# Appendix: Operating window of a separate-absorption-multiplication diode

## Result and conventions

A near-infrared silicon pixel absorbs light in an undoped epitaxial layer of width $w_a$ and multiplies the photoelectrons in a second undoped layer of width $w_m$. Between the two lies a thin sheet of $s$ ionised acceptors per area. The order of the layers is p$^+$ contact, absorber, sheet, multiplication layer, n$^+$ contact. Both layers have the permittivity $\varepsilon$, and $q$ is the positive elementary charge.

The coordinate $x$ runs from the p$^+$ contact at $x=0$ to the n$^+$ contact at $x=L$, with $L=w_a+w_m$, and the sheet sits at $x=w_a$. The potential $\phi$ is zero at the p$^+$ contact and $V$ at the n$^+$ contact. The symbol $E=d\phi/dx$ denotes the field strength counted positive toward the p$^+$ contact. Electrons drift toward higher potential, hence from the absorber into the multiplication layer.

The voltage $V$ is the total potential drop, $V=V_R+V_{bi}$, where $V_R$ is the applied reverse bias and $V_{bi}$ the built-in potential. Since $V_{bi}$ does not depend on bias, it cancels from every voltage difference below.

Two voltages bound the window:

- At the reach-through voltage $V_{RT}$ the sheet has just lost its last holes, and the field is about to enter the absorber.
- At the breakdown voltage $V_B$ the field $E_m$ in the multiplication layer reaches $E_B$, the lowest field at which the multiplication factor diverges.

The result is

$$V_{RT}=\frac{qs\,w_m}{\varepsilon},\qquad V_B-V_{RT}=\left(E_B-\frac{qs}{\varepsilon}\right)(w_m+w_a),$$

for $0<qs/\varepsilon<E_B$.

**The breakdown field.** Ionisation is confined to the multiplication layer, where the field is uniform. Let $\alpha_n$ and $\alpha_p$ be the ionisation coefficients of electrons and holes, which depend on the local field, and let $y$ be the distance from the sheet into this layer. For electrons that enter at $y=0$, the multiplication factor diverges when the ionisation integral equals one:

$$\int_0^{w_m}\alpha_n\,e^{-(\alpha_n-\alpha_p)y}\,dy=1 .$$

For $\alpha_n\neq\alpha_p$, both positive, the integration gives

$$\frac{\alpha_n}{\alpha_n-\alpha_p}\left[1-e^{-(\alpha_n-\alpha_p)w_m}\right]=1
\quad\Longrightarrow\quad
w_m=\frac{\ln(\alpha_n/\alpha_p)}{\alpha_n-\alpha_p}.$$

This condition contains $E_m$ and $w_m$, but neither $s$ nor $w_a$. At fixed $w_m$, the same $E_B$ therefore applies to every sheet dose and every absorber width.

## First derivation: Gauss's law and the voltage integral

**Below reach-through.** The sheet still holds $p$ holes per area, with $0<p\le s$, so its net charge per area is $-q(s-p)$. The absorber is neutral and free of field. Gauss's law across the sheet gives

$$\varepsilon E_m-0=q(s-p).$$

The multiplication layer contains no charge, so $E_m$ is uniform there. The whole voltage drops across this layer:

$$V=E_m w_m=\frac{q(s-p)w_m}{\varepsilon}.$$

A rising voltage lowers $p$. The holes are used up at $p=0$, which yields

$$V_{RT}=\frac{qs\,w_m}{\varepsilon}.$$

At this point $E_m=qs/\varepsilon$. Because $qs/\varepsilon<E_B$, the diode reaches this state before it breaks down.

**Above reach-through.** The sheet now carries its full charge $-qs$ per area and can supply no more. A further rise of the voltage produces a field $E_a$ in the absorber. The absorber contains no space charge, so $E_a$ is uniform. Gauss's law across the sheet reads

$$\varepsilon E_m-\varepsilon E_a=qs
\quad\Longrightarrow\quad
E_a=E_m-\frac{qs}{\varepsilon}.$$

The voltage is the integral of the field over both layers:

$$V=\int_0^{L}E\,dx=E_a w_a+E_m w_m
=\left(E_m-\frac{qs}{\varepsilon}\right)w_a+E_m w_m .$$

**At breakdown.** Setting $E_m=E_B$ gives

$$V_B=E_B w_m+\left(E_B-\frac{qs}{\varepsilon}\right)w_a .$$

Subtraction of the reach-through voltage leaves

$$V_B-V_{RT}
=\left(E_B-\frac{qs}{\varepsilon}\right)w_m+\left(E_B-\frac{qs}{\varepsilon}\right)w_a
=\left(E_B-\frac{qs}{\varepsilon}\right)(w_m+w_a).$$

## Second derivation: minimum principle with a hole constraint

This route treats the potential $u=\phi(w_a)$ of the sheet as the unknown. It finds $u$ by minimisation, and reach-through appears as the voltage at which a constraint on $u$ is released.

**The functional.** For a linear dielectric with fixed charges and fixed contact potentials, Dirichlet's principle states that the electrostatic potential minimises

$$J[\phi]=\int_0^L\left[\frac{\varepsilon}{2}\left(\frac{d\phi}{dx}\right)^2-\rho\,\phi\right]dx ,$$

where $\rho$ is the charge density. With $p$ holes per area left in the sheet, the charge term becomes $+q(s-p)u$.

**Reduction to one variable.** Hold $u$ fixed and minimise over the shape of $\phi$ in each layer. For a layer of width $w$ with potential difference $\Delta$ between its faces, the Cauchy–Schwarz inequality gives

$$\Delta^2=\left(\int_{\text{layer}}\frac{d\phi}{dx}\,dx\right)^2\le w\int_{\text{layer}}\left(\frac{d\phi}{dx}\right)^2dx ,$$

with equality for a linear potential. The lowest value of $J$ at given $u$ is therefore $F(u)-qpu$, where

$$F(u)=\frac{\varepsilon u^2}{2w_a}+\frac{\varepsilon (V-u)^2}{2w_m}+qs\,u .$$

The minimum over $u$ requires $F'(u)=qp$, with

$$F'(u)=\frac{\varepsilon u}{w_a}-\frac{\varepsilon(V-u)}{w_m}+qs .$$

The second derivative $F''=\varepsilon(1/w_a+1/w_m)$ is positive, so $F'$ increases with $u$.

**The holes.** Holes move toward lower potential and can be exchanged with the p$^+$ contact. Thermal potential differences are set to zero. If $u$ were negative, holes would flow from the contact into the sheet until $u=0$. If $u$ is positive, the holes leave the sheet and $p=0$. The stationary state therefore obeys

$$p\ge 0,\qquad u\ge 0,\qquad p\,u=0,\qquad F'(u)=qp .$$

These are the conditions for the minimum of the convex function $F$ on $u\ge0$, and the hole charge $qp$ is the multiplier of the constraint.

**Reach-through as release of the constraint.** At $u=0$ the slope is

$$F'(0)=qs-\frac{\varepsilon V}{w_m}.$$

Two cases follow.

- For $V<qs\,w_m/\varepsilon$ the slope $F'(0)$ is positive. A positive $u$ would require $p=0$ and $F'(u)=0$, which contradicts $F'(u)>F'(0)>0$. Hence $u=0$, and the sheet holds $p=s-\varepsilon V/(qw_m)$ holes per area.
- For $V>qs\,w_m/\varepsilon$ the slope $F'(0)$ is negative. The value $u=0$ would require a negative $p$, so $u>0$ and $p=0$.

The boundary between the cases is $V_{RT}=qs\,w_m/\varepsilon$.

**The released sheet.** Above $V_{RT}$ the condition $F'(u)=0$ gives

$$u\left(\frac1{w_a}+\frac1{w_m}\right)=\frac{V}{w_m}-\frac{qs}{\varepsilon}=\frac{V-V_{RT}}{w_m}
\quad\Longrightarrow\quad
u=\frac{w_a}{w_m+w_a}\,(V-V_{RT}).$$

The voltage in excess of $V_{RT}$ thus divides between the layers in proportion to their widths. The drop across the multiplication layer is

$$V-u=V_{RT}+\frac{w_m}{w_m+w_a}\,(V-V_{RT}),$$

and division by $w_m$ gives its field:

$$E_m=\frac{V-u}{w_m}=\frac{qs}{\varepsilon}+\frac{V-V_{RT}}{w_m+w_a}.$$

**At breakdown.** With $E_m=E_B$ and $V=V_B$ this becomes

$$V_B-V_{RT}=\left(E_B-\frac{qs}{\varepsilon}\right)(w_m+w_a),$$

in agreement with the first derivation.

## What each route assumes

**Premises of both routes.**

1. The fields and charges vary along $x$ alone.
2. The two layers are free of fixed charge, and mobile space charge is set to zero above reach-through.
3. The sheet has no thickness, and all its acceptors are ionised.
4. Ionisation takes place in the multiplication layer alone, so that breakdown is the condition $E_m=E_B$.
5. The dose satisfies $qs/\varepsilon<E_B$. For a larger dose, $E_m=V/w_m$ reaches $E_B$ while the sheet still holds holes, and breakdown precedes reach-through.

**Premises of the first route.** It takes the neutrality of the absorber below reach-through as given. It then needs Gauss's law at the sheet and the definition of voltage as the integral of the field. It uses no energy and no minimum principle.

**Premises of the second route.** It needs a field-independent, positive $\varepsilon$, because the functional is quadratic in the field. It also needs exchange of holes between sheet and contact. The vanishing field in the absorber below reach-through then follows from the hole conditions. The jump of the field at the sheet is not put in; it follows from $F'(u)=0$, which reads $\varepsilon E_a-\varepsilon E_m+qs=0$.

**Equal permittivities.** If the layers have permittivities $\varepsilon_m$ and $\varepsilon_a$, Gauss's law becomes $\varepsilon_mE_m-\varepsilon_aE_a=qs$. The steps of the first route then give $V_{RT}=qs\,w_m/\varepsilon_m$ and

$$V_B-V_{RT}=\left(E_B-\frac{qs}{\varepsilon_m}\right)\left(w_m+\frac{\varepsilon_m}{\varepsilon_a}\,w_a\right).$$

For $\varepsilon_m=\varepsilon_a$ this is the stated result.

**Thickness of the sheet.** Let the acceptors fill a thickness $d$ uniformly, between layers of unchanged widths $w_m$ and $w_a$, and keep ionisation confined to the multiplication layer. The field falls linearly across the sheet by $qs/\varepsilon$. Its mean in the sheet is $qs/(2\varepsilon)$ at reach-through and $E_B-qs/(2\varepsilon)$ at breakdown. The sheet thus adds $(E_B-qs/\varepsilon)d$ to the voltage difference:

$$V_B-V_{RT}=\left(E_B-\frac{qs}{\varepsilon}\right)(w_m+d+w_a).$$

The thin-sheet result is the limit $d\to0$, and the relative change of the window is $d/(w_m+w_a)$.

## Values for a model pixel

The absorber is 10 µm wide and the temperature is 300 K. The relative static permittivity of silicon is 11.7 (compiled value, Ioffe Institute). The other parameters are assumed: a multiplication width of 1 µm, a breakdown field of 40 V/µm, and the three sheet doses in the table. The voltages are total drops $V$ and belong to this model.

| $s$ (cm$^{-2}$) | $qs/\varepsilon$ (V/µm) | $V_{RT}$ (V) | $V_B$ (V) | $V_B-V_{RT}$ (V) |
|---|---|---|---|---|
| 2.0 × 10¹² | 30.9 | 30.9 | 131 | 99.7 |
| 2.2 × 10¹² | 34.0 | 34.0 | 99.7 | 65.7 |
| 2.4 × 10¹² | 37.1 | 37.1 | 68.8 | 31.7 |

The window closes at the dose $s_{max}=\varepsilon E_B/q$, which is 2.59 × 10¹² cm$^{-2}$ here.

How much room does the choice of sheet dose leave between reach-through and breakdown? The plot shows $V_{RT}$ and $V_B$ against $s$, with $w_m$ fixed at 1 µm, $w_a$ at 10 µm and $E_B$ at 40 V/µm. The window is the vertical distance between the two lines; it narrows mainly because $V_B$ falls steeply, and it closes where the lines meet at $V=E_Bw_m$, which is 40 V.

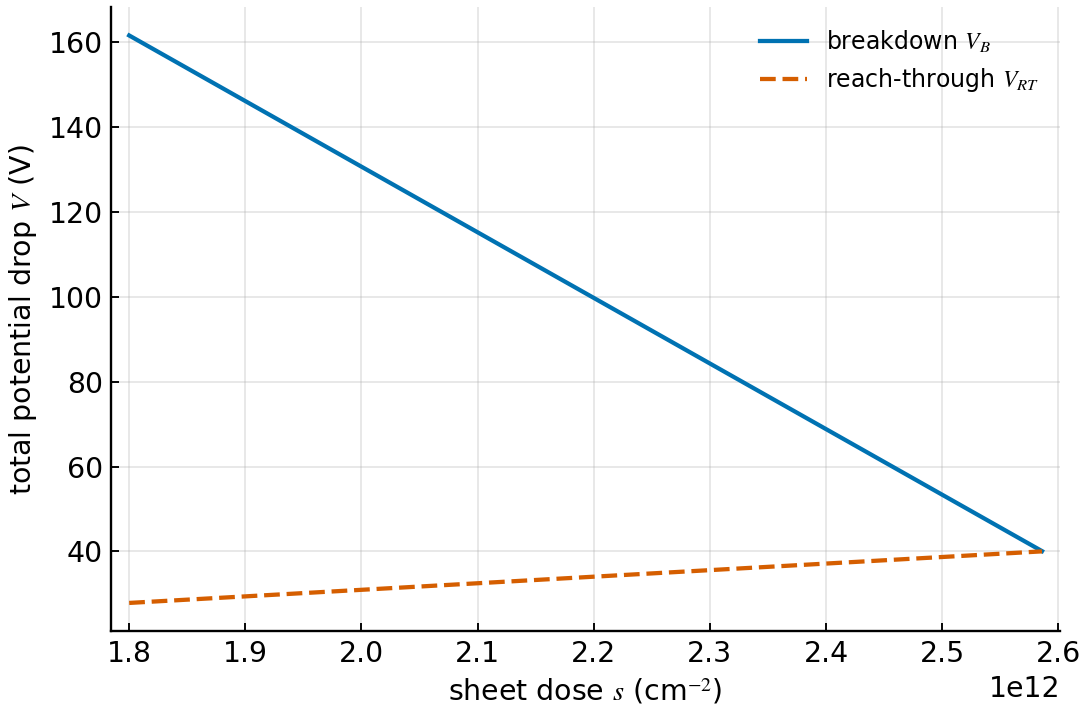

**Dose error.** At fixed widths and fixed $E_B$,

$$\frac{\partial V_{RT}}{\partial s}=\frac{q w_m}{\varepsilon},\qquad
\frac{\partial V_B}{\partial s}=-\frac{q w_a}{\varepsilon}.$$

An increase of the dose raises the lower edge of the window and lowers the upper edge. For the middle row of the table, a dose one per cent too high raises $V_{RT}$ by 0.340 V and lowers $V_B$ by 3.40 V. The window shrinks by the sum, 3.74 V.

**Required drift field.** Above reach-through the absorber field is $E_a=u/w_a=(V-V_{RT})/(w_m+w_a)$. If the pixel needs at least a field $E_d$ in the absorber, the lower edge moves up to $V_{RT}+E_d(w_m+w_a)$. The remaining window is

$$\left(E_B-\frac{qs}{\varepsilon}-E_d\right)(w_m+w_a).$$

With an assumed $E_d$ of 1 V/µm and the middle dose, the lower edge lies at 45.0 V, and 54.7 V remain up to breakdown.